\section*{Two-thirds power self-energy on a critical Fermi surface}

A Fermi surface is called critical when it stays sharp although its quasiparticles are lost. We show at one loop that coupling to a gapless boson of the kind specified below produces such a state. The effect of the coupling on a fermion is contained in its self-energy $\Sigma$, whose real part shifts an energy level and whose imaginary part broadens it. We first find how the fermions damp the boson, and then how the damped boson acts back on the fermions. In two dimensions, at low frequency and close to the Fermi surface, the result is $\Sigma\propto|\omega|^{2/3}$, independent of momentum.

\subsection*{Premises and conventions}

We set $\hbar=1$, so that frequencies are energies and momenta are wave numbers. The temperature is zero, and the imaginary (Matsubara) frequencies $i\omega$ of the fermions and $i\Omega$ of the boson are continuous. The dimension is $d=2$ until stated otherwise.

\begin{enumerate}
\item \emph{Fermions.} There are $N$ species with energy $\varepsilon_{\mathbf k}=(k^2-k_F^2)/2m$, measured from the Fermi level. The Fermi velocity is $v_F=k_F/m$, the Fermi energy is $E_F=k_F^2/2m$, and the density of states per species and area is $\nu=m/2\pi$. The propagator $G=-\langle\psi\bar\psi\rangle$ of the fermion field $\psi$, without and with coupling, is
\begin{equation}
G_0=\frac{1}{i\omega-\varepsilon_{\mathbf k}},\qquad
G=\frac{1}{i\omega-\varepsilon_{\mathbf k}-\Sigma(\mathbf k,i\omega)} .
\label{eq:G}
\end{equation}
This fixes the sign of $\Sigma$.

\item \emph{Coupling.} A real boson field $\phi$ scatters a fermion from $\mathbf k$ to $\mathbf k+\mathbf q$ through a term $g_{\mathbf{kq}}\,\phi_{\mathbf q}\bar\psi_{\mathbf k+\mathbf q}\psi_{\mathbf k}$ in the imaginary-time action. Near the Fermi surface $|g_{\mathbf{kq}}|^2=g^2\sin^2\theta$, where $\theta$ is the angle between $\mathbf k$ and $\mathbf q$.

\item \emph{Criticality.} The boson propagator $D=\langle|\phi|^2\rangle$ has the static form $D^{-1}(\mathbf q,0)=q^2$, with no constant term. The static response of the fermions is included in this expression, and the unit coefficient of $q^2$ fixes the normalisation of $\phi$.

\item \emph{One loop.} The boson is dressed by one fermion bubble, and the fermion by one exchange of that dressed boson. The vertex is left uncorrected. Static shifts of the fermion energy are counted as part of $\varepsilon_{\mathbf k}$, and integrals over an infinite line are taken with symmetric limits.

\item \emph{Low energy.} We keep the leading order for $q\ll k_F$, for $|\Omega|\ll v_Fq$, and for $\mathbf q$ nearly tangent to the Fermi surface. Step 5 turns these premises into conditions on the external frequency and momentum.
\end{enumerate}

A spinon Fermi surface realises premises 2 and 3. In this model of a Mott insulator, repulsion immobilises the charge, while the spin is carried by neutral spin-1/2 fermions, the spinons, so that $N=2$. They couple to an emergent vector potential $\mathbf a$ through $\mathbf k\to\mathbf k-\mathbf a$, and we keep this part of the gauge field alone. In the gauge $\nabla\cdot\mathbf a=0$ the field is perpendicular to $\mathbf q$, so its coupling to the spinon velocity has magnitude $v_F|a\sin\theta|$. Gauge invariance forbids a term in $a^2$ in the static energy density, which we write as $\frac12\chi(\nabla\times\mathbf a)^2$ with a stiffness $\chi>0$. The choice $\phi=\sqrt{\chi}\,a$ then gives
\begin{equation}
g^2=\frac{v_F^2}{\chi}.
\label{eq:gauge}
\end{equation}

\subsection*{Step 1: Landau damping of the boson}

Integrating out the fermions to second order in $\phi$ adds $\frac12\Pi|\phi|^2$ to the boson action, with
\begin{equation}
\Pi(\mathbf q,i\Omega)=N\int\frac{d^2k}{(2\pi)^2}\frac{d\omega}{2\pi}\,
|g_{\mathbf{kq}}|^2\,G_0(\mathbf k,i\omega)\,G_0(\mathbf k+\mathbf q,i\omega+i\Omega).
\end{equation}
The frequency integral vanishes when both poles lie in the same half plane. Otherwise one residue contributes, and both cases are covered by
\begin{equation}
\int\frac{d\omega}{2\pi}\,G_0G_0=
\frac{f(\varepsilon_{\mathbf k})-f(\varepsilon_{\mathbf k+\mathbf q})}
{i\Omega+\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}},
\end{equation}
where the occupation $f$ is 1 below the Fermi level and 0 above it. For $q\ll k_F$ the energy difference is $\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}=v_Fq\cos\theta$, and the numerator is $\delta(\varepsilon_{\mathbf k})\,v_Fq\cos\theta$. The radial integral then supplies the factor $\nu$:
\begin{equation}
\Pi=N\nu g^2\int_0^{2\pi}\frac{d\theta}{2\pi}\,
\sin^2\theta\,\frac{v_Fq\cos\theta}{i\Omega-v_Fq\cos\theta}.
\end{equation}
The imaginary part of the integrand is odd in $\cos\theta$ and drops out. With $s=|\Omega|/v_Fq$, the real part of the last fraction is $-1+s^2/(s^2+\cos^2\theta)$. The term $-1$ is the static response, which premise 3 has already counted. For the remainder we write $\sin^2\theta=(1+s^2)-(s^2+\cos^2\theta)$ and use the fact that the angular average of $1/(s^2+\cos^2\theta)$ is $1/(s\sqrt{1+s^2})$. This gives
\begin{equation}
\Pi(\mathbf q,i\Omega)-\Pi(\mathbf q,0)=N\nu g^2\left(s\sqrt{1+s^2}-s^2\right).
\end{equation}
For $s\ll1$ the bracket reduces to $s$, and the dressed propagator is
\begin{equation}
D^{-1}(\mathbf q,i\Omega)=q^2+\gamma\frac{|\Omega|}{q},\qquad
\gamma=\frac{N\nu g^2}{v_F}=\frac{Nmg^2}{2\pi v_F}.
\label{eq:D}
\end{equation}
The second term is Landau damping: the boson decays into particle--hole pairs. The two terms are equal at the momentum
\begin{equation}
q_\Omega=(\gamma|\Omega|)^{1/3}.
\label{eq:scale}
\end{equation}

\subsection*{Step 2: The integral normal to the Fermi surface}

The second-order term of the coupling enters the effective fermion action with a minus sign. Contracting its two boson fields gives $D$, and contracting one fermion pair gives $-G_0$. The two signs cancel, so
\begin{equation}
\Sigma(\mathbf k,i\omega)=\int\frac{d^2q}{(2\pi)^2}\frac{d\Omega}{2\pi}\,
|g_{\mathbf{kq}}|^2\,D(\mathbf q,i\Omega)\,G_0(\mathbf k+\mathbf q,i\omega+i\Omega).
\label{eq:loop}
\end{equation}
Choose the $x$ axis along $\mathbf k$, normal to the Fermi surface, and the $y$ axis along the tangent. For $|k-k_F|$ and $|q_x|$ small compared with $k_F$,
\begin{equation}
\varepsilon_{\mathbf k+\mathbf q}=\varepsilon_{\mathbf k}+v_Fq_x+\frac{q_y^2}{2m}.
\label{eq:patch}
\end{equation}
By premise 5, $|q_x|\ll|q_y|$. We therefore set $\sin^2\theta=1$ and replace $q$ by $|q_y|$ in $D$, which leaves $G_0$ as the sole factor containing $q_x$. With $\xi=\varepsilon_{\mathbf k+\mathbf q}$ as integration variable and $\omega'=\omega+\Omega$,
\begin{equation}
\int\frac{dq_x}{2\pi}\,\frac{1}{i\omega'-\xi}
=\frac{1}{2\pi v_F}\int d\xi\,\frac{-i\omega'-\xi}{\omega'^2+\xi^2}
=-\frac{i}{2v_F}\,\mathrm{sgn}\,\omega' .
\label{eq:normal}
\end{equation}
The imaginary part is a Lorentzian of area $\pi$. The real part integrates to the logarithm of the ratio of $\omega'^2+\xi^2$ at the two limits, and this ratio tends to 1 for any finite shift of $\xi$.

Both $\varepsilon_{\mathbf k}$ and the curvature term $q_y^2/2m$ are such shifts, so both have disappeared. The self-energy is thus independent of the momentum normal to the Fermi surface, and we write it as $\Sigma(i\omega)$.

\subsection*{Step 3: The integral along the Fermi surface}

The remaining momentum integral is
\begin{equation}
I(\Omega)=\int_{-\infty}^{\infty}\frac{dq_y}{2\pi}\,D
=\frac1\pi\int_0^\infty\frac{q\,dq}{q^3+\gamma|\Omega|}.
\end{equation}
The substitution $q=q_\Omega t$ extracts a factor $1/q_\Omega$. The integral over $t$ is a case of
\begin{equation}
\int_0^\infty\frac{t^{p-1}\,dt}{1+t^3}=\frac{\pi}{3\sin(\pi p/3)},\qquad 0<p<3,
\label{eq:euler}
\end{equation}
which follows from Euler's beta integral and reflection formula when $t^3$ is taken as the variable. For $p=2$ its value is $2\pi/(3\sqrt3)$, so
\begin{equation}
I(\Omega)=\frac{2}{3\sqrt3}\,\frac{1}{(\gamma|\Omega|)^{1/3}}.
\label{eq:I}
\end{equation}
Since $D<1/q^2$, momenta $|q_y|>Q$ contribute less than $1/(\pi Q)$ to $I$. Their share is at most of order $q_\Omega/Q$, so the integral is governed by momenta of order $q_\Omega$.

\subsection*{Step 4: The frequency integral}

Inserting Eq.~\eqref{eq:normal} into Eq.~\eqref{eq:loop} gives
\begin{equation}
\Sigma(i\omega)=-\frac{ig^2}{2v_F}\int\frac{d\Omega}{2\pi}\,
\mathrm{sgn}(\omega+\Omega)\,I(\Omega).
\end{equation}
The function $I$ is even. For $|\Omega|>|\omega|$ the sign factor is opposite at $\Omega$ and $-\Omega$, and these contributions cancel in pairs. For $|\Omega|<|\omega|$ the sign factor equals $\mathrm{sgn}\,\omega$. Hence
\begin{equation}
\Sigma(i\omega)=-i\,\mathrm{sgn}(\omega)\,\frac{g^2}{2\pi v_F}
\int_0^{|\omega|}I(\Omega)\,d\Omega .
\label{eq:master}
\end{equation}
With Eq.~\eqref{eq:I} and $\int_0^{|\omega|}\Omega^{-1/3}d\Omega=\frac32|\omega|^{2/3}$, we obtain the result
\begin{equation}
\boxed{\;\Sigma(i\omega)=-i\,\mathrm{sgn}(\omega)\,
\frac{g^2\,|\omega|^{2/3}}{2\sqrt3\,\pi v_F\,\gamma^{1/3}}\;}
\label{eq:result}
\end{equation}
Its magnitude can be written as $|\Sigma|=E_0^{1/3}|\omega|^{2/3}$. Cubing the prefactor and inserting $\gamma$ from Eq.~\eqref{eq:D} gives
\begin{equation}
E_0=\frac{g^6}{24\sqrt3\,\pi^3v_F^3\gamma}
=\frac{g^4}{12\sqrt3\,\pi^2Nmv_F^2}.
\label{eq:E0}
\end{equation}
For $|\omega|<E_0$ the self-energy exceeds the bare term $i\omega$ of Eq.~\eqref{eq:G} in magnitude.

\subsection*{Step 5: Range of validity and self-consistency}

Equation~\eqref{eq:master} involves frequencies up to $|\omega|$, and hence tangential momenta of order $q_\omega=(\gamma|\omega|)^{1/3}$. The normal momentum is set by the pole of $G_0$, which by Eq.~\eqref{eq:patch} lies at $v_Fq_x=i\omega'-\varepsilon_{\mathbf k}-q_y^2/2m$. Premise 5 therefore requires
\begin{equation}
\frac{q_\omega}{k_F}\ll1,\qquad
\frac{|\omega|}{v_Fq_\omega}\ll1,\qquad
\frac{|\varepsilon_{\mathbf k}|}{v_Fq_\omega}\ll1 .
\label{eq:valid}
\end{equation}
The first two ratios vanish as $|\omega|^{1/3}$ and $|\omega|^{2/3}$ at low frequency. The third condition defines the shell around the Fermi surface within which $\Sigma$ is independent of momentum.

Now replace $G_0$ by $G$ in Eq.~\eqref{eq:loop}, keeping $D$ and the vertex fixed. This changes $\omega'$ into $\omega'+\mathrm{sgn}(\omega')E_0^{1/3}|\omega'|^{2/3}$, which has the same sign as $\omega'$. Equation~\eqref{eq:normal} depends on nothing but that sign, so Eq.~\eqref{eq:result} also solves this self-consistent equation. The pole remains at $|q_x|\ll q_\omega$, because Eqs.~\eqref{eq:D} and \eqref{eq:result} give $|\Sigma|/(v_Fq_\omega)=q_\omega/(\sqrt3\,Nk_F)$.

\subsection*{Step 6: Real energies and the loss of quasiparticles}

The retarded self-energy $\Sigma^R$ at real energy $E$ follows by continuing from $\omega>0$ with $i\omega\to E+i0$. On the principal branch $\omega^{2/3}$ becomes $|E|^{2/3}e^{-i\pi\,\mathrm{sgn}(E)/3}$, so
\begin{equation}
\Sigma^R(E)=-\tfrac12E_0^{1/3}|E|^{2/3}\left(\sqrt3\,\mathrm{sgn}\,E+i\right).
\label{eq:retarded}
\end{equation}
The imaginary part is negative, as causality requires. We define the quasiparticle weight $Z$ at energy $E$, and the ratio $R$ of the broadening to the shifted energy, by
\begin{equation}
Z(E)=\left[1-\frac{\partial\,\mathrm{Re}\,\Sigma^R}{\partial E}\right]^{-1}
=\left[1+\frac{1}{\sqrt3}\left(\frac{E_0}{|E|}\right)^{1/3}\right]^{-1},
\label{eq:Z}
\end{equation}
\begin{equation}
R(E)=\frac{-\mathrm{Im}\,\Sigma^R}{|E-\mathrm{Re}\,\Sigma^R|}
=\frac{1}{\sqrt3+2\,(|E|/E_0)^{1/3}}.
\label{eq:R}
\end{equation}
A Fermi liquid is defined by sharp quasiparticles: as $E\to0$, $Z$ stays finite and $R$ vanishes. Here $Z$ vanishes as $|E|^{1/3}$ and $R$ tends to $1/\sqrt3$. The broadening remains comparable to the shifted energy, so the one-loop state is a non-Fermi liquid. The Fermi surface is still defined, since $\Sigma^R(0)=0$ and $G^{-1}$ at zero energy changes sign at $k=k_F$.

\subsection*{Step 7: Other dimensions}

In $d$ dimensions we take the form of $D$ in Eq.~\eqref{eq:D} as a premise, with $g$ and $\gamma$ as parameters. There is still one normal direction, so Step 2 and Eq.~\eqref{eq:master} are unchanged. The tangential integral now covers $d-1$ directions:
\begin{equation}
I_d(\Omega)=\frac{A_d}{(2\pi)^{d-1}}\int_0^\infty\frac{q^{d-1}\,dq}{q^3+\gamma|\Omega|},
\qquad A_d=\frac{2\pi^{(d-1)/2}}{\Gamma\big((d-1)/2\big)}.
\end{equation}
Here $A_d$ is the area of the unit sphere in the tangential space, with $A_2=2$ and $A_3=2\pi$. Treating $d$ as continuous, with $1<d<3$, we use Eq.~\eqref{eq:euler} with $p=d$ and integrate $\Omega^{d/3-1}$ to find
\begin{equation}
\Sigma(i\omega)=-i\,\mathrm{sgn}(\omega)\,
\frac{g^2A_d\,\gamma^{d/3-1}\,|\omega|^{d/3}}{2v_F(2\pi)^{d-1}\,d\,\sin(\pi d/3)}.
\end{equation}
For $d=2$ this reproduces Eq.~\eqref{eq:result}.

For $d=3$ the momentum integral diverges logarithmically and needs a cutoff $\Lambda$. With $W=\Lambda^3/\gamma$ it gives $I_3=\ln(1+W/|\Omega|)/6\pi$, and Eq.~\eqref{eq:master} becomes
\begin{equation}
\Sigma(i\omega)=-\frac{ig^2\,\mathrm{sgn}\,\omega}{12\pi^2v_F}
\left[|\omega|\ln\left(1+\frac{W}{|\omega|}\right)+W\ln\left(1+\frac{|\omega|}{W}\right)\right].
\end{equation}
For $|\omega|\ll W$ this reduces to
\begin{equation}
\Sigma(i\omega)\simeq-\frac{ig^2}{12\pi^2v_F}\,\omega\left(\ln\frac{W}{|\omega|}+1\right).
\end{equation}
For $d>3$ the cut-off integral $I_d(0)$ is finite, and the leading term of $\Sigma$ is linear in $\omega$. The power $d/3$ thus applies for $1<d<3$.

\subsection*{Numerical illustration: a spinon Fermi surface}

We postulate a spinon Fermi surface as a model for one layer of $\kappa$-(BEDT-TTF)$_2$Cu$_2$(CN)$_3$. All parameters are assumed, and the results belong to the model, not to the compound. We assume a triangular lattice of spacing $b$ = 1 nm with one spinon per site, a parabolic band with $E_F$ = 30 meV, and a dimensionless stiffness $c=m\chi/\hbar^2$ = 0.1. To restore units, $v_F$ is replaced by $\hbar v_F$ and $m$ by $m/\hbar^2$ in the formulas above, with frequencies kept as energies.

The spinon density is $n=2/(\sqrt3\,b^2)$ = 1.15 nm$^{-2}$. With $N=2$ this gives $k_F=\sqrt{4\pi n/N}$ = 2.69 nm$^{-1}$, a mass of 9.21 electron masses, and $v_F$ = 33.8 km/s. Equations~\eqref{eq:gauge} and \eqref{eq:D} give $g^2$ = 600 meV and $\gamma$ = 1.04 meV$^{-1}$nm$^{-3}$. In terms of $c$, Eqs.~\eqref{eq:E0} and \eqref{eq:scale} read
\begin{equation}
E_0=\frac{E_F}{6\sqrt3\,\pi^2Nc^2},\qquad
\frac{q_E}{k_F}=\left(\frac{N|E|}{4\pi cE_F}\right)^{1/3},
\end{equation}
so that $E_0$ = 14.6 meV. Equations~\eqref{eq:retarded}, \eqref{eq:Z} and \eqref{eq:R} yield the following values for a spinon at $k=k_F$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$E$ (meV) & $q_E/k_F$ & $-\mathrm{Im}\,\Sigma^R$ (meV) & $Z$ & $R$ \\
\hline
0.1 & 0.174 & 0.263 & 0.247 & 0.474 \\
0.01 & 0.0810 & 0.0568 & 0.132 & 0.524 \\
0.001 & 0.0376 & 0.0122 & 0.0661 & 0.551 \\
\hline
\end{tabular}
\end{center}

The first two ratios in Eq.~\eqref{eq:valid} are largest in the first row, where they equal 0.174 and 0.0096; the third is zero at $k=k_F$. Each tenfold reduction of the energy lowers the broadening by a factor of 4.64, and in all three rows the broadening exceeds $E$ itself. Over these two decades the weight of the model spinon falls from 0.247 to 0.0661, while $R$ rises from 0.474 to 0.551, toward its limit $1/\sqrt3$ = 0.577.

The weight $Z$ and the ratio $R$ move in opposite directions as the energy is lowered, as the figure shows for a spinon at $k=k_F$ with $E_0$ = 14.6 meV. Followed from $E$ = 0.1 meV to energies below those of the table, $Z$ tends to zero as $|E|^{1/3}$, while $R$ levels off at $1/\sqrt3$. A Fermi liquid would do the reverse, with $Z$ staying finite and $R$ vanishing.

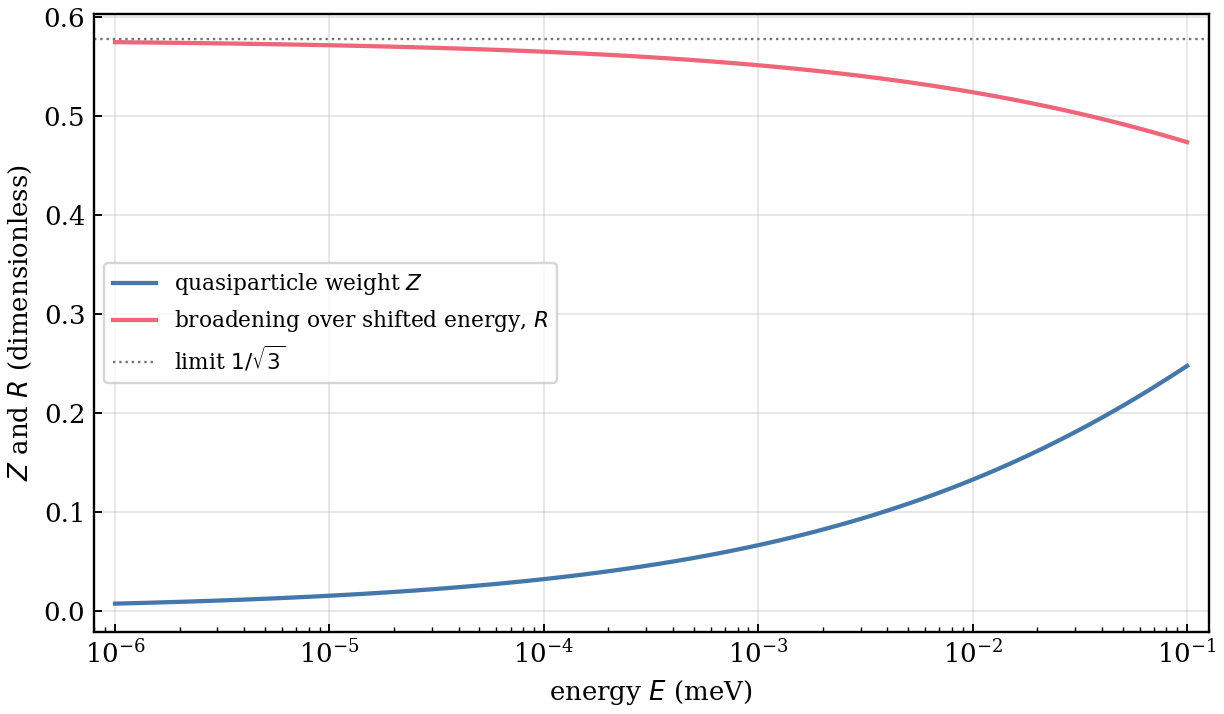

